# Vacancy-limited interstitial undersaturation in carbon-rich silicon

## Statement

Substitutional carbon that leaves a carbon-rich layer as mobile interstitial carbon carries silicon self-interstitials out with it. Let $C_I$ and $C_V$ be the concentrations of self-interstitials and vacancies, $D_I$ and $D_V$ their diffusivities, and let an asterisk mark thermal equilibrium. Define

$$s=\frac{C_I}{C_I^*},\qquad v=\frac{D_VC_V^*}{D_IC_I^*},\qquad r=\frac{D_C^*C_C}{D_IC_I^*},$$

where $C_C$ is the concentration of substitutional carbon and $D_C^*$ is the carbon diffusivity at $s=1$, referred to the gradient of $C_C$. Then

$$(1+r)s^2-(1-v)s-v=0,$$

$$s=\frac{(1-v)+\sqrt{(1-v)^2+4v(1+r)}}{2(1+r)}.$$

For fixed $v>0$ and $r\to\infty$,

$$s\to\sqrt{v/r}.$$

The law $s=1/(1+r)$ belongs to $v=0$, the case without vacancy transport.

**Premises.**

1. Transport is one-dimensional and isothermal, without electric field. All diffusivities, $C_I^*$ and $C_V^*$ are uniform.
2. The reactions among carbon, self-interstitials and vacancies are in local equilibrium.
3. Carbon is either substitutional and immobile or interstitial and mobile. There are no carbon clusters, and no sinks for point defects inside the region.
4. The region $0\le x\le L$ ends on both sides in carbon-free silicon with $s=1$.
5. The defect balance is quasi-stationary: its time derivative is set to zero for the carbon profile present at each instant.

Fluxes are positive towards larger $x$.

## Problem 1: The mobile carbon

Let $C_m$ and $D_m$ be the concentration and diffusivity of interstitial carbon $\mathrm{C_i}$. Show that the kick-out reaction

$$\mathrm{C_s}+\mathrm{I}\rightleftharpoons\mathrm{C_i}$$

gives $D_mC_m=D_C^*C_C\,s$. Show also that the dissociative reaction $\mathrm{C_s}\rightleftharpoons\mathrm{C_i}+\mathrm{V}$ adds no further condition.

### Solution

The law of mass action for dilute species reads $C_m=K\,C_C\,C_I$, with $K$ a function of temperature. The carbon flux is

$$J_m=-D_m\frac{dC_m}{dx}.$$

At $s=1$ the interstitial concentration is uniform, so

$$J_m=-D_mKC_I^*\frac{dC_C}{dx}.$$

By the definition of $D_C^*$ this means $D_C^*=D_mKC_I^*$. For any $s$ it follows that

$$D_mC_m=D_mK\,C_C\,C_I^*s=D_C^*C_C\,s .$$

Local recombination $\mathrm{I}+\mathrm{V}\rightleftharpoons 0$ fixes the product

$$C_IC_V=C_I^*C_V^*,\qquad\text{hence}\qquad C_V=\frac{C_V^*}{s}.$$

For the dissociative reaction the mass-action quotient is then

$$\frac{C_mC_V}{C_C}=KC_IC_V=KC_I^*C_V^*.$$

This depends on temperature alone, as mass action demands. The dissociative reaction is the kick-out reaction combined with the creation of an interstitial–vacancy pair, so its equilibrium is implied by the other two.

## Problem 2: The flux balance

Show that the combination

$$\Psi=D_IC_I+D_mC_m-D_VC_V$$

is uniform across the region, and derive the quadratic equation for $s$.

### Solution

Consider the net number of interstitial atoms per volume,

$$N=C_I+C_m-C_V .$$

Each reaction leaves $N$ unchanged:

| Reaction | Change of $C_I$ | Change of $C_m$ | Change of $C_V$ | Change of $N$ |
|---|---|---|---|---|
| $\mathrm{C_s}+\mathrm{I}\to\mathrm{C_i}$ | $-1$ | $+1$ | $0$ | $0$ |
| $\mathrm{C_s}\to\mathrm{C_i}+\mathrm{V}$ | $0$ | $+1$ | $+1$ | $0$ |
| $\mathrm{I}+\mathrm{V}\to 0$ | $-1$ | $0$ | $-1$ | $0$ |

The reaction rates therefore cancel in the continuity equation for $N$. Since the diffusivities are uniform,

$$\frac{\partial N}{\partial t}=\frac{\partial^2\Psi}{\partial x^2}.$$

With the left side set to zero, $\Psi$ is a linear function of $x$. At both ends $C_C=0$ and $s=1$, so both end values are $D_IC_I^*-D_VC_V^*$. A linear function with equal end values is constant:

$$D_IC_I+D_mC_m-D_VC_V=D_IC_I^*-D_VC_V^* .$$

Insert $C_I=sC_I^*$, $C_V=C_V^*/s$ and the result of Problem 1, and divide by $D_IC_I^*$:

$$s+rs-\frac{v}{s}=1-v .$$

Multiplication by $s$ gives

$$(1+r)s^2-(1-v)s-v=0 .$$

The position enters through $r(x)$ alone. The undersaturation at a point is thus fixed by the carbon concentration at that point, whatever the shape of the rest of the profile.

## Problem 3: The physical root

For $v>0$ and $r>0$, show that the quadratic has one positive root, that this root obeys

$$\frac{1}{1+r}<s<1,$$

and that $s$ falls with $r$ and rises with $v$.

### Solution

Write $P(s)=(1+r)s^2-(1-v)s-v$. The product of its roots is $-v/(1+r)<0$, so one root is positive and one negative. The positive root is

$$s=\frac{(1-v)+\sqrt\Delta}{2(1+r)},\qquad \Delta=(1-v)^2+4v(1+r).$$

On the positive axis $P$ is negative below this root and positive above it. Two test values give the bounds:

$$P(1)=r>0,\qquad P\!\left(\frac1{1+r}\right)=-\frac{vr}{1+r}<0 .$$

The first places the root below $1$, the second places it above $1/(1+r)$. Vacancy transport therefore weakens the undersaturation compared with the case $v=0$.

For the slopes, differentiate $P(s)=0$ and use $2(1+r)s-(1-v)=\sqrt\Delta$:

$$\frac{\partial s}{\partial r}=-\frac{s^2}{\sqrt\Delta}<0,\qquad
\frac{\partial s}{\partial v}=\frac{1-s}{\sqrt\Delta}>0 .$$

At $r=0$ one has $\Delta=(1+v)^2$ and $s=1$, which is the equilibrium value in carbon-free silicon.

## Problem 4: The carbon-rich limit

Show that for fixed $v>0$ and large $r$

$$s=\sqrt{\frac vr}+\frac{1-v}{2r}+O\!\left(r^{-3/2}\right),$$

and find how this law joins the law $1/r$ when $v$ is small.

### Solution

Put $r=1/q^2$ with $q>0$. The positive root becomes

$$s=\frac{q\left[(1-v)q+\sqrt{(1-v)^2q^2+4v(1+q^2)}\right]}{2(1+q^2)} .$$

For $v>0$ the square root is a smooth function of $q$ near $q=0$, with value $2\sqrt v$ and no term linear in $q$. Expansion gives

$$s=\sqrt v\,q+\frac{1-v}{2}\,q^2+O(q^3),$$

and $q=r^{-1/2}$ yields the stated series. The leading term expresses the balance $rs=v/s$ between outgoing carbon and outgoing vacancies.

For $v=0$ the quadratic reduces to $(1+r)s^2-s=0$, with the positive root $s=1/(1+r)$. The limits $v\to0$ and $r\to\infty$ thus give different powers of $r$. To join them, hold $\rho=rv$ fixed while $v\to0$. Setting $r=\rho/v$ in the root gives

$$rs=\frac{\rho\left[(1-v)+\sqrt{(1-v)^2+4(v+\rho)}\right]}{2(v+\rho)}
\;\longrightarrow\;\frac{1+\sqrt{1+4\rho}}{2}.$$

For $\rho\to0$ the right side tends to $1$, which is $s\to1/r$. For $\rho\to\infty$ it approaches $\sqrt\rho$, which is $s\to\sqrt{v/r}$. The product $rv$ decides between the two laws when $v$ is small.

## Problem 5: The share of the vacancies

Let $x_p$ be a point inside the carbon-rich layer. Find which part of the outgoing interstitial carbon, integrated along the path from $0$ to $x_p$, is balanced by outgoing vacancies. Find the value of $r$ at which vacancies and self-interstitials contribute equally.

### Solution

For each species $\int_0^{x_p}J\,dx$ equals the value of $DC$ at $0$ minus its value at $x_p$. In units of $D_IC_I^*$, with $s$ and $r$ taken at $x_p$:

- self-interstitials: $1-s$, directed inwards;
- vacancies: $v(1-1/s)$, which is negative and so directed outwards;
- interstitial carbon: $-rs$, directed outwards.

Uniform $\Psi$ requires $J_I+J_m-J_V=0$, and therefore

$$rs=(1-s)+v\left(\frac1s-1\right)=(1-s)\left(1+\frac vs\right).$$

The first term in the middle expression is the supply of self-interstitials, the second the removal of vacancies. Their ratio is $1$ to $v/s$, so the vacancy share is

$$\eta=\frac{v}{s+v}.$$

As $r\to\infty$ with $v>0$, $s\to0$ and $\eta\to1$. This is the sense in which the undersaturation is vacancy-limited.

The same equation solved for $r$ reads

$$r=\frac{(1-s)(s+v)}{s^2}.$$

Equal contributions mean $s=v$, which requires $v<1$ in a layer with carbon. The corresponding carbon parameter is

$$r_h=\frac{2(1-v)}{v}.$$

Because $s$ falls with $r$, vacancies carry the larger share for $r>r_h$. For $v\ge1$ they do so for every $r>0$, since then $s<1\le v$.

## Problem 6: Boron in the carbon-rich layer

Boron is present as a tracer, so its contribution to $\Psi$ is set to zero. It diffuses through boron interstitials and boron–vacancy pairs in local equilibrium. Let $f$ be the interstitial share of its diffusivity $D_B^*$ at $s=1$. Find the boron diffusivity $D_B$ in a region of uniform $s$, and its minimum as a function of $s$ for $1/2<f<1$.

### Solution

By mass action, the concentration of boron interstitials is proportional to $C_BC_I$ and that of boron–vacancy pairs to $C_BC_V$, where $C_B$ is the concentration of substitutional boron. With uniform $s$, both fluxes are proportional to $-dC_B/dx$. The interstitial part scales with $s$, the vacancy part with $C_V/C_V^*=1/s$:

$$g(s)=\frac{D_B}{D_B^*}=fs+\frac{1-f}{s}.$$

For $f=1$ this is $g=s$, and boron diffusion is reduced by the undersaturation itself.

For $1/2<f<1$ the derivative $g'=f-(1-f)/s^2$ vanishes at

$$s_m=\sqrt{\frac{1-f}{f}}<1,\qquad g(s_m)=2\sqrt{f(1-f)} .$$

Since $g''=2(1-f)/s^3>0$, this is the minimum. By Problem 5 it is reached at

$$r_m=\frac{(1-s_m)(s_m+v)}{s_m^2}.$$

More carbon than this lowers $s$ further, but raises $D_B$, because the vacancy part then grows faster than the interstitial part shrinks.

A Gaussian boron marker with initial standard deviation $w_0$, in a region of constant $D_B$, remains Gaussian after a time $t$ with

$$w^2=w_0^2+2D_Bt .$$

Inserting this Gaussian into $\partial C_B/\partial t=D_B\,\partial^2C_B/\partial x^2$ confirms it.

## Problem 7: Boron in silicon with a high carbon content

A model silicon layer contains 10²⁰ $\mathrm{cm^{-3}}$ of substitutional carbon and is annealed at 900 °C. The following transport parameters are assumed for this temperature:

| Assumed parameter | Value |
|---|---|
| $D_IC_I^*$ | 10⁵ $\mathrm{cm^{-1}\,s^{-1}}$ |
| $D_VC_V^*$ | 5 × 10⁴ $\mathrm{cm^{-1}\,s^{-1}}$ |
| $D_C^*$ | 10⁻¹³ $\mathrm{cm^2\,s^{-1}}$ |
| $D_B^*$ | 10⁻¹⁵ $\mathrm{cm^2\,s^{-1}}$ |
| $f$ | 0.99 |

A boron marker with $w_0=$ 5 nm lies in the carbon plateau. The plateau is so wide that the carbon concentration across the marker stays constant during the anneal of 600 s. Find the undersaturation, the vacancy share and the final marker width.

### Solution

**Undersaturation.** The two parameters are

$$v=\frac{D_VC_V^*}{D_IC_I^*},\qquad r=\frac{D_C^*C_C}{D_IC_I^*},$$

with the values $v=$ 0.500 and $r=$ 100. The positive root is

$s=$ 0.0729.

The vacancy concentration is accordingly 13.7 times its equilibrium value. The leading law gives $\sqrt{v/r}=$ 0.0707, and the two-term series of Problem 4 gives 0.0732. The formula without vacancies gives $1/(1+r)=$ 0.00990, so neglect of vacancy transport would make $s$ too small by a factor of 7.36.

**Vacancy share.** From Problem 5, $\eta=v/(s+v)=$ 0.873. Equal shares occur at $r_h=$ 2, which corresponds to a carbon concentration of 2.00 × 10¹⁸ $\mathrm{cm^{-3}}$. The layer contains more carbon than that, and its undersaturation is vacancy-limited.

At high carbon concentration the full root runs close to $\sqrt{v/r}$, while $1/(1+r)$ falls ever further below it. The curves show $s$ against $C_C$ for fixed $D_IC_I^*=$ 10⁵ $\mathrm{cm^{-1}\,s^{-1}}$, $D_VC_V^*=$ 5 × 10⁴ $\mathrm{cm^{-1}\,s^{-1}}$ and $D_C^*=$ 10⁻¹³ $\mathrm{cm^2\,s^{-1}}$. The vertical line marks the carbon concentration at which vacancies and self-interstitials contribute equally.

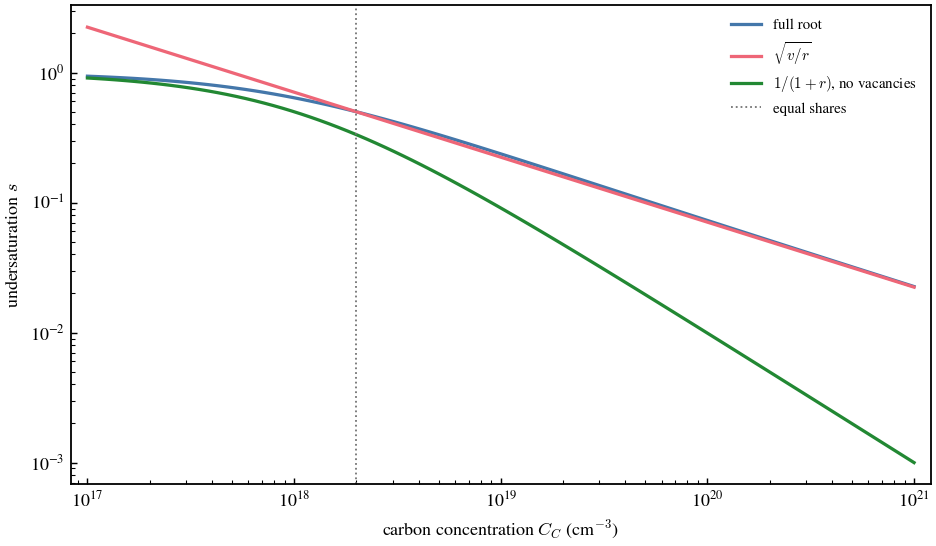

**Dependence on carbon.** With the same assumed parameters, the formulas give:

| $C_C$ in $\mathrm{cm^{-3}}$ | $r$ | $s$ | $\sqrt{v/r}$ | $1/(1+r)$ | $D_B/D_B^*$ |
|---|---|---|---|---|---|
| 1.00 × 10¹⁸ | 1 | 0.640 | 0.707 | 0.500 | 0.650 |
| 1.00 × 10¹⁹ | 10 | 0.237 | 0.224 | 0.0909 | 0.277 |
| 10²⁰ | 100 | 0.0729 | 0.0707 | 0.00990 | 0.209 |

**Boron diffusivity.** The interstitial part contributes $fs=$ 0.0721 and the vacancy part $(1-f)/s=$ 0.137. Their sum is

$D_B/D_B^*=$ 0.209.

The vacancy part is the larger one in this model layer. The minimum of Problem 6 is $D_B/D_B^*=$ 0.199, reached at $s_m=$ 0.101 and a carbon concentration of 5.35 × 10¹⁹ $\mathrm{cm^{-3}}$. The layer lies beyond this concentration, so additional carbon would raise its boron diffusivity. For $f=1$ and otherwise equal parameters, the ratio would be $s$ itself, 0.0729.

**Marker width.** After the anneal the standard deviation is

$w=$ 7.08 nm

in the carbon-rich layer, against 12.0 nm in carbon-free silicon with $s=1$. These values belong to the model with its assumed parameters. At fixed transport parameters and large $r$, its undersaturation follows $s\propto C_C^{-1/2}$: a fourfold carbon concentration halves $s$ in this limit.